\appendix
\section{Displaced-oscillator overlaps and the inversion of an LO-phonon replica spectrum}

The normalised areas of the longitudinal-optical (LO) phonon replicas of an emission line form a discrete probability distribution. We derive this distribution and its first four moments from the Charlier polynomials. We then solve the inverse problem for a model centre in CdS: the coupling strength, the phonon occupation and the radius of the bound carrier are inferred from one spectrum, each with its error.

\subsection{Model and data}

A carrier bound to a centre recombines with a delocalised carrier at the band edge. The lattice is harmonic, the LO frequency $\omega$ is independent of wave vector and of electronic state, and the coupling is linear in the displacements. Since the modes are degenerate, an orthogonal transformation collects the coupling in one coordinate, and the other coordinates keep their quantum numbers in the transition. With $[b,b^\dagger]=1$ and the common zero-point energy omitted, the final and initial Hamiltonians are
\begin{equation}
H_{\rm f}=\hbar\omega\,b^\dagger b,\qquad
H_{\rm i}=E_{\rm z}+\hbar\omega\,a^\dagger a,\qquad
a=b-\sqrt S .
\label{eq:model}
\end{equation}
Here $E_{\rm z}$ is the zero-phonon energy and $S>0$ is the Huang--Rhys factor. The eigenstates of $H_{\rm f}$ are $|m\rangle$ and those of $H_{\rm i}$ are $|n'\rangle$. We take the transition dipole to be independent of the lattice coordinate (Condon approximation). The transition $n\to m$ then has the weight $P(m,n)=|\langle m|n'\rangle|^2$ and emits a photon of energy
\begin{equation}
E_p=E_{\rm z}-p\,\hbar\omega,\qquad p=m-n .
\label{eq:lines}
\end{equation}
The initial levels are populated incoherently with probabilities $\rho_n$, of mean $\bar n$ and finite second moment $\overline{n^2}$. Line $p$ therefore has the weight
\begin{equation}
W_p=\sum_{n\ge\max(0,-p)}\rho_n\,P(n+p,n).
\label{eq:weights}
\end{equation}

The data in Table~\ref{tab:data} were made for this exercise and are rounded as readings would be. The five line energies have independent errors of standard deviation $\sigma_E=0.5$~meV. The areas $A_p$ are freed of background and of the photon-energy dependence of emission rate and detector response, so that their expectations are proportional to $W_p$. Their errors are independent of each other and of the energy errors, and each variance equals the expected area, as for counts. The unknowns are $E_{\rm z}$, $\hbar\omega$, $S$ and $\bar n$, and from them a vibrational temperature and a radius.

\begin{table}
\centering
\caption{Made-up replica spectrum. The last column is the reconstruction from Eq.~\eqref{eq:thermal}.}
\label{tab:data}
\begin{tabular}{rrrr}
\hline
$p$ & $E_p$ (eV) & $A_p$ & $NW_p$ \\
\hline
$-3$ & -- & 4 & 3.5 \\
$-2$ & -- & 59 & 70.1 \\
$-1$ & 2.4029 & 931 & 958.9 \\
$0$ & 2.3645 & 6987 & 6889.4 \\
$1$ & 2.3277 & 6809 & 6834.7 \\
$2$ & 2.2893 & 3497 & 3561.2 \\
$3$ & 2.2526 & 1268 & 1253.1 \\
$4$ & -- & 352 & 332.4 \\
$5$ & -- & 66 & 70.7 \\
$6$ & -- & 15 & 12.6 \\
$7$ & -- & 1 & 1.9 \\
\hline
\end{tabular}
\end{table}

\subsection{Overlaps as Charlier and Laguerre polynomials}

The condition $a|0'\rangle=0$ reads $b|0'\rangle=\sqrt S\,|0'\rangle$. With phases chosen so that $\langle0|0'\rangle>0$, its normalised solution is
\begin{equation}
\langle m|0'\rangle=\sqrt{w(m)},\qquad w(m)=e^{-S}\frac{S^m}{m!},
\end{equation}
where $w$ is the Poisson weight. The excited states are $|n'\rangle=(b^\dagger-\sqrt S)^n|0'\rangle/\sqrt{n!}$. Expanding the power and using $\langle m|(b^\dagger)^k|0'\rangle=k!\binom mk S^{-k/2}\sqrt{w(m)}$ gives
\begin{equation}
\begin{aligned}
\langle m|n'\rangle&=(-1)^n\sqrt{\frac{w(m)S^n}{n!}}\;C_n(m;S),\\
C_n(m;S)&=\sum_{k=0}^{n}\binom nk\binom mk\frac{k!}{(-S)^k}.
\end{aligned}
\label{eq:charlier}
\end{equation}
The Charlier polynomial $C_n$ has degree $n$ in $m$. Completeness of the states $|m\rangle$ turns $\langle n'|l'\rangle=\delta_{nl}$ into orthogonality on the Poisson weight:
\begin{equation}
\sum_{m=0}^\infty w(m)\,C_n(m;S)\,C_l(m;S)=\frac{n!}{S^n}\,\delta_{nl}.
\end{equation}
The case $l=n$ gives $\sum_mP(m,n)=1$ and hence $\sum_pW_p=1$.

The associated Laguerre polynomials are defined by $L_n^{(\alpha)}(S)=\sum_{j=0}^n\binom{n+\alpha}{n-j}(-S)^j/j!$. Setting $\alpha=m-n$ and $j=n-k$ shows that $C_n(m;S)=n!\,(-S)^{-n}L_n^{(m-n)}(S)$, so that
\begin{equation}
P(m,n)=e^{-S}S^{m-n}\,\frac{n!}{m!}\left[L_n^{(m-n)}(S)\right]^2,\qquad m\ge n .
\label{eq:laguerre}
\end{equation}
The sum in Eq.~\eqref{eq:charlier} is symmetric in $m$ and $n$, and so is $w(m)S^n/n!$. Thus $P(m,n)=P(n,m)$, which covers $m<n$.

\subsection{Moments}

By Eq.~\eqref{eq:model}, $b^\dagger b=a^\dagger a+\sqrt S\,(a+a^\dagger)+S$. This operator is tridiagonal in the basis $|n'\rangle$. It is the Jacobi matrix of the Poisson weight, because its matrix element between $\langle m|$ and $|n'\rangle$ gives the recurrence
\begin{equation}
m\,C_n=-S\,C_{n+1}+(n+S)\,C_n-n\,C_{n-1}.
\end{equation}
For fixed $n$ put $X=b^\dagger b-n-S$. The average of $(p-S)^k$ over $P(m,n)$ is $\langle n'|X^k|n'\rangle$, and the ladder operators give
\begin{equation}
\begin{aligned}
X|n'\rangle={}&\sqrt{(n+1)S}\,|(n+1)'\rangle+\sqrt{nS}\,|(n-1)'\rangle,\\
X^2|n'\rangle={}&\sqrt{(n+1)S}\,|(n+1)'\rangle-\sqrt{nS}\,|(n-1)'\rangle+(2n+1)S\,|n'\rangle\\
&+S\sqrt{(n+1)(n+2)}\,|(n+2)'\rangle+S\sqrt{n(n-1)}\,|(n-2)'\rangle .
\end{aligned}
\end{equation}
The scalar products of these two vectors with $|n'\rangle$, with each other and with themselves are
\begin{equation}
\begin{gathered}
\langle X\rangle=0,\qquad \langle X^2\rangle=(2n+1)S,\qquad \langle X^3\rangle=S,\\
\langle X^4\rangle=(2n+1)S+3(2n^2+2n+1)S^2 .
\end{gathered}
\end{equation}
Thus $m-n$ has mean $S$ and variance $(2n+1)S$. Since the mean does not depend on $n$, the central moments $\mu_k=\sum_pW_p(p-S)^k$ of the whole spectrum are the averages of $\langle X^k\rangle$ over $\rho_n$. With $\nu=2\bar n+1$, the first two moments give the inversion formulas
\begin{equation}
S=\sum_pp\,W_p,\qquad \nu=\frac{\mu_2}{S},\qquad \bar n=\frac12\left(\frac{\mu_2}{S}-1\right),
\label{eq:invert}
\end{equation}
whatever the form of $\rho_n$. The next two give
\begin{equation}
\begin{aligned}
D_3&\equiv\mu_3-S=0,\\
D_4&\equiv\mu_4-\mu_2-3\mu_2^2=6S^2\left(\overline{n^2}-2\bar n^2-\bar n\right).
\end{aligned}
\label{eq:checks}
\end{equation}
The first relation tests the model independently of the populations. The second tests the populations: the thermal distribution $\rho_n=(1-z)z^n$, with $z=\bar n/(\bar n+1)$, has $\overline{n^2}=2\bar n^2+\bar n$ and therefore $D_4=0$.

\subsection{Inversion of the data}

The five energies belong to indices with mean $1$ and $\sum(p-1)^2=10$. A least-squares fit of Eq.~\eqref{eq:lines} gives
\begin{equation}
\hbar\omega=-\frac1{10}\sum_{p=-1}^{3}(p-1)E_p,\qquad
E_{\rm z}=\frac15\sum_{p=-1}^{3}E_p+\hbar\omega .
\end{equation}
The two sums are uncorrelated because $\sum(p-1)=0$. The variances are therefore $\sigma_E^2/10$ for $\hbar\omega$ and $3\sigma_E^2/10$ for $E_{\rm z}$, and
\begin{equation}
\hbar\omega=(37.58\pm0.16)\ \mathrm{meV},\qquad
E_{\rm z}=(2.3650\pm0.0003)\ \mathrm{eV}.
\end{equation}
Here and below, $\pm$ denotes one standard error.

For the areas we replace $W_p$ by $f_p=A_p/N$, where $N=\sum_pA_p=19989$. The mean of $p$ is $0.9196$, and the central moments are $\mu_2=1.2197$, $\mu_3=0.954$ and $\mu_4=5.640$. Equation~\eqref{eq:invert} then gives $\nu=1.326$ and $\bar n=0.163$.

\subsection{Propagation of random errors}

We work to first order in the changes $\delta A_p$ of the areas. Through the normalisation, $\delta f_p=(\delta A_p-f_p\,\delta N)/N$, so any function $Q$ of the $f_p$ changes by
\begin{equation}
\delta Q=\frac1N\sum_p g_Q(p)\,\delta A_p,\qquad \sum_pf_p\,g_Q(p)=0 .
\label{eq:response}
\end{equation}
With $x=p-S$, the mean has $g_S=x$. A central moment has $g_{\mu_k}=x^k-\mu_k-k\mu_{k-1}x$, where $\mu_1=0$ and the last term comes from the shift of the mean. The chain rule gives
\begin{equation}
\begin{aligned}
g_{\bar n}&=\frac{x^2-\mu_2-\nu x}{2S},\\
g_{D_3}&=x^3-\mu_3-(3\mu_2+1)x,\\
g_{D_4}&=x^4-\mu_4-4\mu_3x-(1+6\mu_2)(x^2-\mu_2).
\end{aligned}
\end{equation}
Independent errors of variance $NW_p$ produce the covariance
\begin{equation}
\operatorname{cov}(Q,Q')=\frac1N\sum_pW_p\,g_Q(p)\,g_{Q'}(p).
\label{eq:cov}
\end{equation}
Evaluated with $f_p$ for $W_p$, Eqs.~\eqref{eq:checks} and \eqref{eq:cov} give
\begin{equation}
D_3=0.034\pm0.038,\qquad D_4=-0.04\pm0.12.
\end{equation}
Both lie within two standard errors of zero. The data are thus compatible with the model and with thermal populations, which we adopt from here on.

For $S$ and $\bar n$, the sum in Eq.~\eqref{eq:cov} involves moments up to the fourth. Inserting $\mu_2=\nu S$, $\mu_3=S$ and $\mu_4=\nu S+3\nu^2S^2$ yields
\begin{equation}
\begin{aligned}
\sigma_S^2&=\frac{\nu S}{N},\\
\sigma_{\bar n}^2&=\frac{\mu_4-\mu_2^2-2\nu\mu_3+\nu^2\mu_2}{4S^2N}
=\frac{\nu\,(\nu^2-1+2\nu S)}{4SN},\\
\operatorname{cov}(S,\bar n)&=\frac{\mu_3-\nu\mu_2}{2SN}=-\frac{2\bar n(\bar n+1)}{N}.
\end{aligned}
\label{eq:errors}
\end{equation}
The inferred parameters are
\begin{equation}
S=0.920\pm0.008,\qquad \bar n=0.163\pm0.008,
\end{equation}
with correlation coefficient $-0.32$.

The vibrational temperature $T$ is defined by $z=e^{-\xi}$ with $\xi=\hbar\omega/k_{\rm B}T$. Hence
\begin{equation}
T=\frac{\hbar\omega}{k_{\rm B}\ln(1+1/\bar n)},\qquad
\frac{\delta T}{T}=\frac{\delta\omega}{\omega}+\frac{\delta\bar n}{\xi\,\bar n(\bar n+1)} .
\end{equation}
The two terms stem from independent data and add in quadrature, giving $T=(222\pm5)$~K.

\subsection{Reconstruction and systematic errors}

With thermal populations, Eqs.~\eqref{eq:weights} and \eqref{eq:laguerre} and the symmetry of $P$ give, for $p\ge0$,
\begin{equation}
W_p=(1-z)\,e^{-S}S^p\sum_{n=0}^\infty\frac{z^n\,n!}{(n+p)!}\left[L_n^{(p)}(S)\right]^2,\qquad W_{-p}=z^pW_p .
\label{eq:thermal}
\end{equation}
The last column of Table~\ref{tab:data} follows from the inferred $S$ and $\bar n$, with the sum carried to $n=16$. Each area lies within $2\sqrt{NW_p}$ of its reconstruction. The sum $\sum_p(A_p-NW_p)^2/(NW_p)$ is $7.8$ for eleven lines and the three fitted quantities $N$, $S$ and $\bar n$.

The wing at $p<0$, where phonons are absorbed, rises steeply with the occupation, while the lines at $p\ge0$ change much less. The figure shows this with $NW_p$ from Eq.~\eqref{eq:thermal}, continued between integer $p$ to guide the eye, for the inferred $\bar n=0.163$ and for half and twice that value, all at $S=0.920$ and $N=19989$. The areas $A_p$ follow the curve for the inferred occupation over more than three decades.

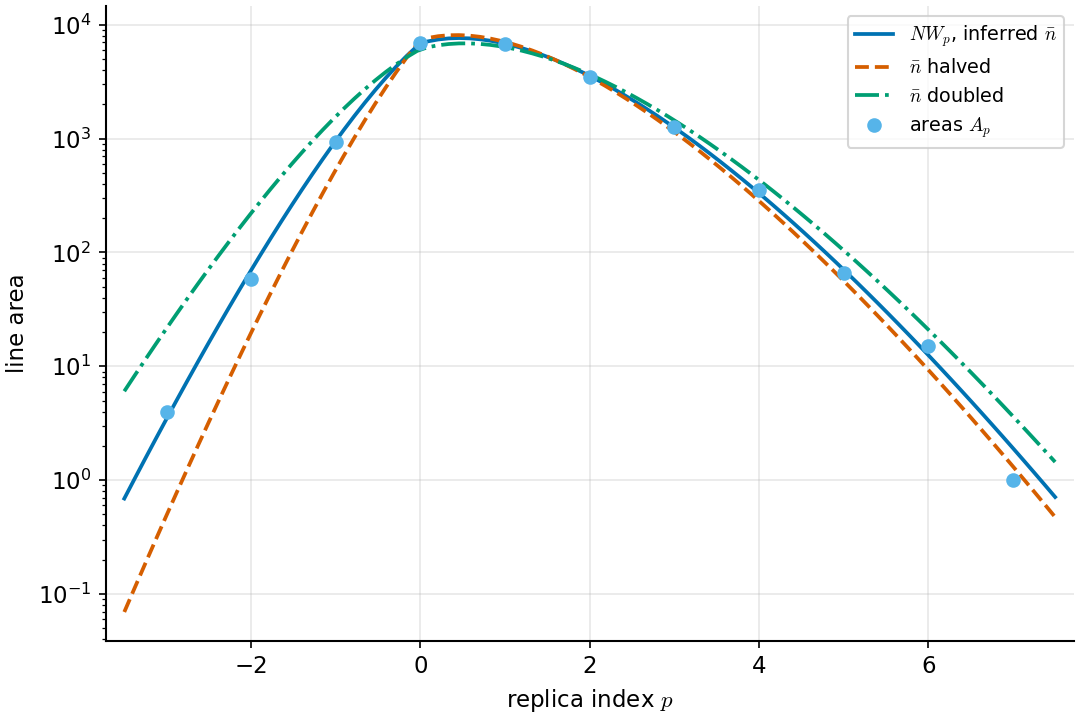

Equation~\eqref{eq:response} also carries systematic errors through, and we apply it to three of them.

First, omitting the lines outside the table amounts to $\delta A_p=-NW_p$ for those lines. Because $W_pg_Q(p)$ sums to zero over all $p$, the shift $\delta Q$ equals the sum of $W_pg_Q(p)$ over the tabulated lines. This gives $\delta S=-0.00007$ and $\delta\bar n=-0.00043$, each smaller in magnitude than a tenth of its standard error.

Second, an uncorrected slope of the spectral response gives $\delta A_p=\gamma\,p\,NW_p$. Comparison with Eq.~\eqref{eq:cov} shows that $\delta Q=\gamma N\operatorname{cov}(Q,S)$, and Eq.~\eqref{eq:errors} gives
\begin{equation}
\delta S=\gamma\nu S,\qquad \delta\bar n=-2\gamma\,\bar n(\bar n+1).
\end{equation}
These shifts do not decrease with $N$. For an assumed slope $\gamma=0.01$ per line, they are $\delta S=0.0122$ and $\delta\bar n=-0.0038$. In magnitude the first exceeds $\sigma_S$, while the second stays below $\sigma_{\bar n}$.

Third, a residual background $B$ in each tabulated area gives
\begin{equation}
\delta S=\frac BN\sum_{p=-3}^{7}x,\qquad
\delta\bar n=\frac{B}{2SN}\sum_{p=-3}^{7}\left(x^2-\mu_2-\nu x\right).
\end{equation}
For an assumed $B=5$, the shifts are $\delta S=0.0030$ and $\delta\bar n=0.0127$. Here the order is reversed: the shift of $S$ stays below $\sigma_S$, while that of $\bar n$, which weights the outer lines quadratically, exceeds $\sigma_{\bar n}$.

\subsection{Radius of the bound carrier}

The minima of the two oscillators in Eq.~\eqref{eq:model} are separated by $\sqrt{2S}$ in the coordinate $q=(b+b^\dagger)/\sqrt2$, whose potential is $\hbar\omega q^2/2$. The lattice therefore releases the energy $S\hbar\omega$ when it relaxes around the bound charge. We treat the crystal as an isotropic dielectric continuum with static and high-frequency constants $\varepsilon_{\rm s}$ and $\varepsilon_\infty$. The bound carrier is assumed to have the rigid probability density $e^{-2r/R}/(\pi R^3)$ and a charge of magnitude $q_{\rm e}$, the elementary charge. The delocalised carrier is taken to produce no polarisation.

The fraction of the charge inside the radius $r=uR$ is $F(u)=1-e^{-2u}(1+2u+2u^2)$, and by Gauss's law the displacement field has magnitude $q_{\rm e}F/(4\pi r^2)$. The relaxation energy is the difference between the field energies with screening by $\varepsilon_\infty$ and by $\varepsilon_{\rm s}$. In SI units, with $\Delta=1/\varepsilon_\infty-1/\varepsilon_{\rm s}$,
\begin{equation}
S\hbar\omega=\frac{q_{\rm e}^2\Delta}{8\pi\varepsilon_0R}\int_0^\infty\frac{F^2}{u^2}\,du .
\end{equation}
Integration by parts turns the integral into $8\int_0^\infty u\,e^{-2u}F\,du=5/8$. Therefore
\begin{equation}
R=\frac{5q_{\rm e}^2\Delta}{64\pi\varepsilon_0S\hbar\omega},\qquad
\frac{\delta R}{R}=-\frac{\delta S}{S}-\frac{\delta\omega}{\omega}
+\frac1\Delta\left(\frac{\delta\varepsilon_{\rm s}}{\varepsilon_{\rm s}^2}-\frac{\delta\varepsilon_\infty}{\varepsilon_\infty^2}\right).
\end{equation}
For wurtzite CdS we take the compiled room-temperature values $\varepsilon_{\rm s}=8.42$ and $\varepsilon_\infty=5.3$ (Rakita 2019, direction not given) and use them as isotropic and independent of temperature. We assign to each an assumed independent relative error $\eta=0.02$.

The random errors of $S$ and $\omega$ contribute $0.85$\% and $0.42$\% to the relative error of $R$. The dielectric constants contribute $\eta\,(\varepsilon_\infty^{-2}+\varepsilon_{\rm s}^{-2})^{1/2}/\Delta$, or $6.4$\%. Addition in quadrature gives the radius of the model centre,
\begin{equation}
R=(0.91\pm0.06)\ \mathrm{nm}.
\end{equation}
With the assumed $\eta$, the dielectric constants account for more than nine tenths of the variance of $R$, so removing the random errors of the spectrum altogether would lower that variance by less than a tenth.